Appendix: Error of the stationary-silylene approximation

Premises and conventions. A precursor of number density N decays in the gas with first-order rate constant k, and each decay releases one silylene, SiH₂. Temperature and pressure are constant, and no reaction re-forms the precursor. With N = N₀ exp(−kt), silylene is produced at the rate per volume

P(t) = kN = P₀ exp(−kt), P₀ = kN₀.

Silylene of number density S is lost at the rate kₗS, where kₗ is constant and kₗ > k > 0. At t = 0 there is no silylene. The stationary approximation sets dS/dt = 0 at each instant and gives

S*(t) = P(t)/kₗ.

Two measures compare it with the solution S of the full balance: the ratio r = S/S* and the relative error ε = (S − S*)/S = 1 − 1/r. The error is thus a fraction of the true value, and a positive ε means that the stationary formula is low. The abbreviation x = k/kₗ is used throughout, so 0 < x < 1.

Problem 1. The full balance

Find S(t) and the ratio r(t).

Solution. The balance is

dS/dt = P₀ exp(−kt) − kₗS, S(0) = 0.

Multiplication by exp(kₗt) turns the left side and the loss term into one derivative:

d/dt [S exp(kₗt)] = P₀ exp[(kₗ − k)t].

Integration from 0 to t gives S exp(kₗt) = P₀ {exp[(kₗ − k)t] − 1}/(kₗ − k), hence

S(t) = [P₀/(kₗ − k)] [exp(−kt) − exp(−kₗt)].

Division by S* = P₀ exp(−kt)/kₗ yields

r(t) = [kₗ/(kₗ − k)] {1 − exp[−(kₗ − k)t]}.

The ratio starts at zero and rises steadily. Its time constant is 1/(kₗ − k), which is longer than the silylene lifetime 1/kₗ, because the reference value S* itself falls while S builds up.

Problem 2. The error that remains after the transient

Find the limit of ε for (kₗ − k)t → ∞. Explain its sign from the balance, and express it as a time delay.

Solution. The exponential in r vanishes, so

r → kₗ/(kₗ − k) = 1/(1 − x), ε → 1 − (1 − x) = k/kₗ.

The stationary formula ends low by the fraction k/kₗ of the true value. Referred to the stationary value instead, the same gap is r − 1 = x/(1 − x) = k/(kₗ − k).

The sign follows from the balance. After the transient S is proportional to exp(−kt), so dS/dt = −kS and

kₗS = P + kS.

Loss exceeds production by kS, which is drawn from the silylene already present. The stationary approximation drops this term, and the term is the fraction k/kₗ of the loss kₗS.

For the delay, require S(t) = S*(t − τ) in the late regime. This means exp(kτ)/kₗ = 1/(kₗ − k), so

τ = −(1/k) ln(1 − k/kₗ).

For k/kₗ → 0 the delay tends to 1/kₗ. In this limit the silylene density follows the production rate that prevailed one silylene lifetime earlier.

Problem 3. Change of sign and settling time

The stationary formula is too high at first and too low later. Find the time t₀ of the crossing, and the time t_f at which ε has come within a fraction f of its final value, that is ε = (1 − f)x with 0 < f < 1.

Solution. Put y = exp[−(kₗ − k)t]. Then r = (1 − y)/(1 − x), and

ε = 1 − (1 − x)/(1 − y) = (x − y)/(1 − y).

The derivative dε/dy = −(1 − x)/(1 − y)² is negative and y falls with time, so ε rises steadily from −∞ at t → 0 to x at late times. It passes through zero at y = x:

t₀ = ln(kₗ/k)/(kₗ − k).

Since dS/dt = kₗ(S* − S), the silylene density rises before t₀, has its maximum at t₀ and falls afterwards. At the maximum the stationary formula agrees with the true density.

Silylene density in units of P₀/kₗ is plotted against kₗt for k/kₗ = 1/3, from the full balance and from the stationary approximation. The stationary curve starts too high, crosses the full solution at the maximum of the latter, at kₗt₀ = 1.65, and lies below it afterwards.

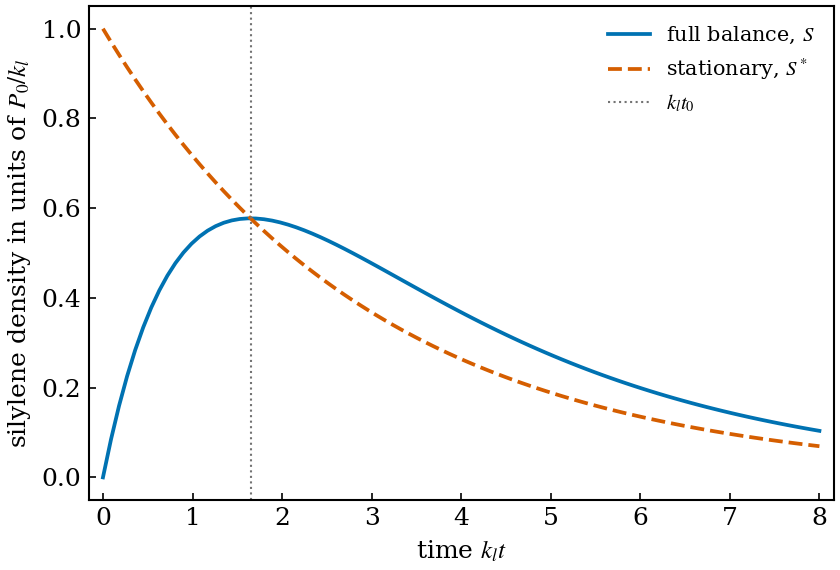

For the settling time, (x − y)/(1 − y) = (1 − f)x is solved by y = fx/(1 − x + fx), hence

t_f = ln[(1 − x + fx)/(fx)]/(kₗ − k).

By comparison, the ratio r comes within the fraction f of its own final value at y = f, after the time ln(1/f)/(kₗ − k). The error takes longer than this whenever x < 1/(2 − f), since its final value x must first emerge from the decaying term y.

Problem 4. Diffusion to walls as the loss

Let the gas fill a slot 0 < z < d between two wide parallel plates. The precursor stays uniform across the slot. Silylene is lost by diffusion alone, with constant coefficient D, and the plates absorb it so that its density n(z,t) vanishes at both of them. Reduce this case to Problem 1.

Solution. The density obeys

∂n/∂t = D ∂²n/∂z² + P₀ exp(−kt), n(0,t) = n(d,t) = 0, n(z,0) = 0.

Expand n in the functions sin(mπz/d), m = 1, 2, 3, …, which vanish at the plates. The second derivative multiplies each of them by −(mπ/d)². The coefficient of the uniform source is

(2/d) ∫₀ᵈ sin(mπz/d) dz = 4/(mπ) for odd m, and 0 for even m.

The amplitudes aₘ of odd m therefore obey

daₘ/dt = [4/(mπ)] P₀ exp(−kt) − kₘaₘ, kₘ = m²π²D/d² = m²k₁,

while those of even m stay zero. Each equation is that of Problem 1 with kₗ = kₘ and a rescaled source. For k < k₁ every mode has a late error k/kₘ = k/(m²k₁), and the lowest mode has the largest, namely

ε₁ = k/k₁ = kd²/(π²D).

The average of sin(mπz/d) over the slot is 2/(mπ) for odd m. The mean density is therefore

⟨n⟩ = Σ [8/(π²m²)] [P₀/(kₘ − k)] [exp(−kt) − exp(−kₘt)], m = 1, 3, 5, …

Problem 5. Error of the mean density in the slot

Find the late relative error of the stationary approximation for ⟨n⟩, and its leading term for small k.

Solution. Because k < k₁ ≤ kₘ, the terms exp(−kₘt) die out relative to exp(−kt), and n becomes P(t)g(z). Insertion into the diffusion equation gives Dg″ + kg = −1 with g = 0 at the plates. With q = √(k/D) the solution is

g(z) = (1/k) {cos[q(z − d/2)]/cos(qd/2) − 1}.

Its average over the slot is

⟨g⟩ = (1/k) [(tan u)/u − 1], u = qd/2 = (d/2)√(k/D).

The condition k < k₁ is the same as u < π/2, so the tangent is finite and positive.

The stationary approximation drops kg. It leaves Dg*″ = −1, with solution g* = z(d − z)/(2D) and average ⟨g*⟩ = d²/(12D) = u²/(3k). The late error of the mean density is thus

ε_n = 1 − (u²/3)/[(tan u)/u − 1].

From tan u = u + u³/3 + 2u⁵/15 + … the bracket is (u²/3)(1 + 2u²/5 + …), so for small u

ε_n ≈ 2u²/5 = kd²/(10D).

The mode sum confirms the factor 10. In the stationary mean, mode m has the weight 96/(π⁴m⁴), and to first order in k its error is k/(m²k₁). The weighted sum is (96/π⁴)(k/k₁) Σ m⁻⁶ over odd m. With Σ m⁻⁶ = π⁶/960 it equals (π²/10)(k/k₁) = kd²/(10D).

A loss constant read from the stationary mean, P/⟨n*⟩ = 12D/d², would give kd²/(12D) when put into k/kₗ. To leading order this is 5/6 of the error of the mean density.

Problem 6. Error of the flux to the walls

Find the late relative error of the stationary approximation for the number J of silylene molecules that reach the two plates per unit plate area and time.

Solution. The fluxes at the two plates are equal by symmetry, so J = 2DP g′(0). From the profile of Problem 5, g′(0) = (q/k) tan u, and with k = Dq²

J = 2P (tan u)/q = Pd (tan u)/u.

In the stationary approximation the flux to the plates equals the production in the slot at each instant, so J* = Pd. The relative error is

ε_J = 1 − J*/J = 1 − u/tan u ≈ u²/3 = kd²/(12D) for small u.

The constant 12D/d² thus gives the leading error of the wall flux, and 10D/d² that of the mean density. In the balance of Problem 1 the flux to the walls is proportional to S, and the two errors coincide. In the slot they differ, because the late profile g differs in shape from the stationary profile g*.

Problem 7. Silylene at 1 Torr between absorbing plates

A slot of width d = 4 cm holds hydrogen at 1 Torr and 900 K with a small admixture of a model precursor. The precursor decays with the assumed constant k = 50 s⁻¹ at this temperature and pressure. Silylene and hydrogen molecules are treated as hard spheres with an assumed centre distance at contact σ = 0.35 nm. Their masses are 30.10 amu and 2.016 amu. The premises of Problem 4 hold. Find the error of the stationary approximation and the time after which the late formula applies.

Solution. The ideal-gas law gives the total number density n_g = p/(k_BT) = 1.07 × 10¹⁶ cm⁻³. The first Chapman–Enskog approximation for the mutual diffusion coefficient of hard spheres is

D = [3/(8n_gσ²)] √[k_BT/(2πμ)],

where μ is the reduced mass of the pair. It gives D = 2270 cm²/s. The loss constant of the lowest mode is

k₁ = π²D/d² = 1400 s⁻¹.

This exceeds k, as the derivation requires. The late errors, each as a fraction of the true value, are:

lowest mode, k/k₁: 3.58 %
mean density, ε_n with u = 0.297: 3.53 %
flux to the walls, ε_J: 2.96 %

In all three cases the stationary formula is low. Dividing the stationary amplitude of the lowest mode by 1 − k/k₁ removes its late error.

The times follow from Problem 3 with kₗ = k₁. For the lowest mode the error changes sign at t₀ = 2.47 ms, where the amplitude has its maximum. It is within one tenth of its final value (f = 1/10) at t_f = 4.16 ms. At that time the fraction exp(−kt_f) = 0.812 of the precursor is still present.

The approach to the late values is tabulated below. For the lowest mode ε = (x − y)/(1 − y) with x = k/k₁. For the mean density ε = 1 − 1/r, where division of the mode sum of Problem 4 by the stationary mean Pd²/(12D) gives

r = Σ {96/[π⁴m²(m² − x)]} {1 − exp[−(m² − x)k₁t]},

summed over odd m up to 201.

t (ms) | ε, lowest mode (%) | ε, mean density (%)
1 | −30.3 | −29.7
2 | −3.41 | −3.35
5 | 3.46 | 3.42
10 | 3.58 | 3.53

Negative entries belong to the build-up, when the stationary formula is too high. Positive entries belong to the later decay, when it is too low.

The pressure enters through D, which is proportional to 1/p. If T, d, σ and k are held fixed, k/k₁ is proportional to p, and in this model the late error of the lowest mode reaches one tenth at 2.79 Torr. The values of this problem rest on the assumed k and σ and describe the model slot.